# Tapered via with a bottom barrier: resistance by two routes

## 1. System, conventions, result

**Geometry.** A round via stands on a lower metal. From bottom to top:

- lower metal, whose contact face is an equipotential;
- barrier disc of thickness $t$ and radius $r_1$, resistivity $\rho_b$;
- fill metal of height $H$, resistivity $\rho$, radius $r_1$ at its foot and $r_2$ at its top;
- top electrode, an equipotential.

$H$ counts the fill alone, so the stack is $H+t$ high. The height $z$ runs from $0$ at the foot of the fill to $H$ at its top. The wall is straight:

$$r(z)=r_1+mz,\qquad m=\frac{r_2-r_1}{H}=\tan\alpha .$$

Here $\alpha$ is the angle between wall and axis. "Gently tapered" means $|m|\ll 1$.

**Interfaces.** The barrier has two faces. The lower one has specific resistance $r_a$, the upper one $r_b$, both positive and in units of resistance times area. A normal current density $J$ causes a potential drop $r_aJ$ or $r_bJ$. The total is $r_i=r_a+r_b$.

**Current.** $I>0$ flows upward, and $R=V/I$, with $V$ the potential of the lower metal minus that of the top electrode. No current crosses the sidewall. Spreading resistance in the metals below and above is left out of $R$.

**Result.** For a gentle taper

$$\boxed{R=\frac{\rho H}{\pi r_1r_2}+\frac{\rho_b t+r_i}{\pi r_1^2}}$$

**Model via.** The layout is that of a Cu via on a Ta barrier, with $r_1$ = 50 nm and $t$ = 5 nm. All other parameters are assumed, so the resistances below belong to the model and not to Cu or Ta.

| Parameter | Value | Status |
|---|---|---|
| $r_1$ | 50 nm | given |
| $t$ | 5 nm | given |
| $r_2$ | 60 nm | assumed |
| $H$ | 200 nm | assumed |
| $\rho$ | 40 Ω nm | assumed |
| $\rho_b$ | 2000 Ω nm | assumed |
| $r_i$ | 1000 Ω nm² | assumed, with $r_a=r_b=r_i/2$ |

## 2. Route A: flat slices in series

**Premise.** Every horizontal plane in the via is an equipotential, so the potential $\phi$ depends on $z$ alone.

**Step 1: current in the fill.** Ohm's law gives $J_z=-\phi'(z)/\rho$, uniform over the slice. The slice has area $\pi r(z)^2$. The wall is insulating, so the same $I$ passes every height:

$$I=-\frac{\pi r(z)^2}{\rho}\,\frac{d\phi}{dz}.$$

**Step 2: integrate.** The drop from the foot of the fill up to height $z$ is

$$\phi(0)-\phi(z)=\frac{\rho I}{\pi}\int_0^z\frac{dz'}{(r_1+mz')^2}.$$

For $m\neq0$ the integral is

$$\frac1m\left(\frac1{r_1}-\frac1{r_1+mz}\right)=\frac{z}{r_1\,r(z)} .$$

For $m=0$ it is $z/r_1^2$, which the same expression gives. At $z=H$, where $r(H)=r_2$,

$$R_{\rm fill}=\frac{\rho H}{\pi r_1r_2}.$$

The fill therefore acts as a cylinder of radius $\sqrt{r_1r_2}$, the geometric mean of the end radii.

**Step 3: barrier and faces.** The barrier disc has constant area $\pi r_1^2$, so $J=I/(\pi r_1^2)$ throughout it and at both faces. The drops are $\rho_b tJ$, $r_aJ$ and $r_bJ$. Their sum divided by $I$ is

$$R_{\rm foot}=\frac{\rho_bt+r_a+r_b}{\pi r_1^2}=\frac{\rho_bt+r_i}{\pi r_1^2}.$$

**Step 4: add.** The same current crosses all parts, so the drops add: $R_A=R_{\rm fill}+R_{\rm foot}$. This is the boxed result.

**Cost of the premise.** At a slanted wall the current must run parallel to the wall, which needs a radial component. The premise drops it. Two minimum principles for linear ohmic conduction bound the error for the stack with flat electrodes. Let $R$ be its true resistance.

*Lower bound (Dirichlet).* At fixed $V$, the true potential minimises the dissipated power

$$P[\phi]=\int\frac{|\nabla\phi|^2}{\rho_{\rm loc}}\,d^3x+\sum_{k=a,b}\int\frac{[\phi]_k^2}{r_k}\,dA ,$$

where $\rho_{\rm loc}$ is the local resistivity and $[\phi]_k$ the jump at face $k$. The minimum is $V^2/R$. The slice potential is an allowed trial function. In each part it dissipates the slice current times the drop, in total $V^2/R_A$. Hence $V^2/R\le V^2/R_A$, or $R\ge R_A$.

*Upper bound (Thomson).* At fixed $I$, the true current density minimises the dissipated power among all divergence-free fields that carry $I$ and do not cross the wall. The minimum is $RI^2$. With $x$ the distance from the axis, take in the fill

$$J_z=\frac{I}{\pi r(z)^2},\qquad J_x=\frac{m\,x}{r(z)}\,J_z ,$$

and in the barrier the uniform vertical density $I/(\pi r_1^2)$.

- Divergence in the fill: $\partial_zJ_z=-2mJ_z/r$ and $x^{-1}\partial_x(xJ_x)=+2mJ_z/r$. They cancel.
- Wall: at $x=r$, $J_x/J_z=m$, so the current runs along the wall.
- Faces: $J_z$ is continuous at $z=0$.

The power per unit height in the fill is

$$\rho\int_0^{r}(J_z^2+J_x^2)\,2\pi x\,dx=\frac{\rho I^2}{\pi r^2}\left(1+\frac{m^2}{2}\right).$$

Integration over $z$ gives $(1+m^2/2)R_{\rm fill}I^2$. The barrier and its faces dissipate $R_{\rm foot}I^2$. Together:

$$R_A\le R\le R_A+\frac{m^2}{2}R_{\rm fill}.$$

The relative error of the boxed result is thus at most $m^2/2$ and vanishes with $m$. In the model via $m$ = 0.050, and $R$ lies between 2.2494 Ω and 2.2505 Ω.

## 3. Route B: Laplace's equation in a cone

**Premise.** Take $r_2>r_1$ and extend the wall downward to its apex. Let $s$ be the distance from the apex and $\theta$ the polar angle from the axis. The wall is the cone $\theta=\alpha$. Electrodes and barrier faces are spherical caps centred on the apex:

- lower metal surface at $s_0=s_1-t>0$;
- barrier between $s_0$ and $s_1$;
- fill between $s_1$ and $s_2$.

The rims of the caps at $s_1$ and $s_2$ have radii $r_1$ and $r_2$:

$$s_1=\frac{r_1}{\sin\alpha},\qquad s_2=\frac{r_2}{\sin\alpha}.$$

$H$ is the axial distance between these rims, so $H=(r_2-r_1)/\tan\alpha$.

**Step 1: solve.** In each layer $\nabla^2\phi=0$. Try $\phi=A+B/s$, with its own constants per layer:

$$\frac1{s^2}\frac{d}{ds}\left(s^2\frac{d\phi}{ds}\right)=\frac{1}{s^2}\frac{d(-B)}{ds}=0 .$$

The field is radial, so no current crosses the wall, and every cap is an equipotential.

**Step 2: current.** A cap at $s$ has area $\Omega s^2$ with

$$\Omega=2\pi\int_0^\alpha\sin\theta\,d\theta=2\pi(1-\cos\alpha).$$

Hence $J_s=I/(\Omega s^2)$ in every layer. It is continuous at the faces and uniform over each of them, so the jumps $r_aJ_s$ and $r_bJ_s$ are uniform as well. All boundary conditions are met. The solution of this linear problem at given $I$ is unique up to an additive constant, so this is it.

**Step 3: add the drops.** With $-d\phi/ds=\rho_{\rm loc}I/(\Omega s^2)$,

$$R_B=\frac{1}{\Omega}\left[\rho\left(\frac1{s_1}-\frac1{s_2}\right)+\rho_b\left(\frac1{s_0}-\frac1{s_1}\right)+\frac{r_a}{s_0^2}+\frac{r_b}{s_1^2}\right].$$

**Step 4: return to $r_1,r_2,H$.** Define

$$g=\frac{1+\cos\alpha}{2},\qquad q=\frac{t}{s_1}=\frac{t\sin\alpha}{r_1}.$$

From $\sin^2\alpha=(1-\cos\alpha)(1+\cos\alpha)$ follows $\Omega s_1^2=\pi r_1^2/g$. The fill term becomes

$$\frac{\rho}{\Omega}\,\frac{(r_2-r_1)\sin\alpha}{r_1r_2}
=\frac{\rho H}{\pi r_1r_2}\,\frac{\sin^2\alpha}{2(1-\cos\alpha)\cos\alpha}
=\frac{\rho H}{\pi r_1r_2}\,\frac{g}{\cos\alpha}.$$

For the barrier, $1/s_0-1/s_1=t/(s_0s_1)$ with $s_0=s_1(1-q)$. Altogether

$$R_B=\frac{\rho H}{\pi r_1r_2}\frac{g}{\cos\alpha}+\frac{\rho_bt}{\pi r_1^2}\frac{g}{1-q}+\frac{r_a}{\pi r_1^2}\frac{g}{(1-q)^2}+\frac{r_b}{\pi r_1^2}\,g .$$

**Step 5: gentle taper.** Let $\alpha\to0$ at fixed $r_1,r_2,t$; then $H=(r_2-r_1)/\tan\alpha$ grows. Since $g\to1$, $\cos\alpha\to1$ and $q\to0$, all four correction factors tend to 1. The terms are positive, so the ratio of $R_B$ to the boxed result lies between the smallest and the largest factor. It tends to 1 too, which proves the boxed result as the leading form.

**Size of the corrections.** For small $\alpha$

$$\frac{g}{\cos\alpha}=1+\frac{\alpha^2}{4}+\dots,\qquad \frac{g}{1-q}=1+\frac{t\,\alpha}{r_1}+\dots$$

The fill is corrected in second order. The barrier is corrected in first order, because here it narrows downward with the cone. For the model parameters $R_B$ = 2.2561 Ω, which exceeds the boxed value by 0.30 %.

The excess over the boxed result is plotted against the top radius $r_2$ for $R_B$ and for the upper bound of Route A, with $r_1$ = 50 nm, $H$ = 200 nm and the other model parameters held fixed. The excess of $R_B$ rises fastest at small taper and then more slowly, while the upper bound starts flat, steepens and stays below $R_B$ over the whole range. With flat electrodes the true excess lies between zero and the upper bound.

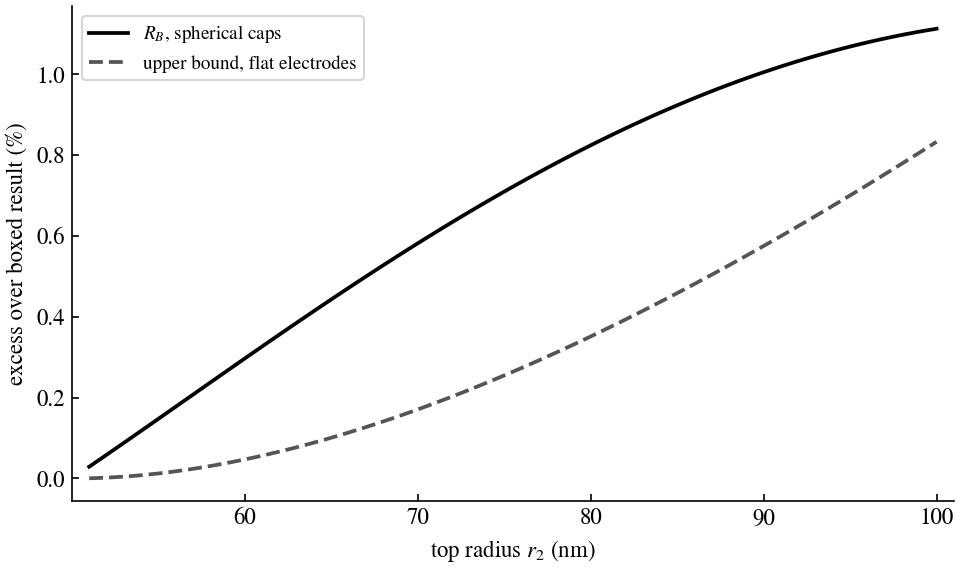

## 4. Numbers for the model via

| Part | Formula | Resistance |
|---|---|---|
| fill | $\rho H/(\pi r_1r_2)$ | 0.849 Ω |
| barrier | $\rho_bt/(\pi r_1^2)$ | 1.27 Ω |
| two faces | $r_i/(\pi r_1^2)$ | 0.127 Ω |
| total | boxed result | 2.25 Ω |

The thin barrier outweighs the fill in this model. Differentiation at fixed $H,r_2,t$ gives

$$\frac{d\ln R}{d\ln r_1}=-\frac{R_{\rm fill}+2R_{\rm foot}}{R_{\rm fill}+R_{\rm foot}},$$

here −1.62. Widening the top acts on the fill term alone.

## 5. What each route assumes

**Both routes**

- Linear, local Ohm's law with one uniform, isotropic resistivity per layer.
- Uniform specific resistance on each barrier face.
- Straight, insulating sidewall: a conducting liner on the wall is not counted.
- Equipotential electrodes at both ends: no spreading resistance.

**Route A alone**

- Flat electrodes and a flat barrier disc of constant radius $r_1$.
- Horizontal planes as equipotentials. The two bounds replace this premise by an error of at most $m^2/2$.
- Either sign of $m$ is allowed, and $m=0$ as well.

**Route B alone**

- Spherical electrodes and barrier faces, centred on the apex of the cone.
- A barrier that continues the taper, with $t<s_1$.
- $r_2>r_1$, so that the apex lies below the via.
- No premise about flat equipotentials. The small angle enters at the last step, where the caps flatten and the barrier becomes a disc of radius $r_1$.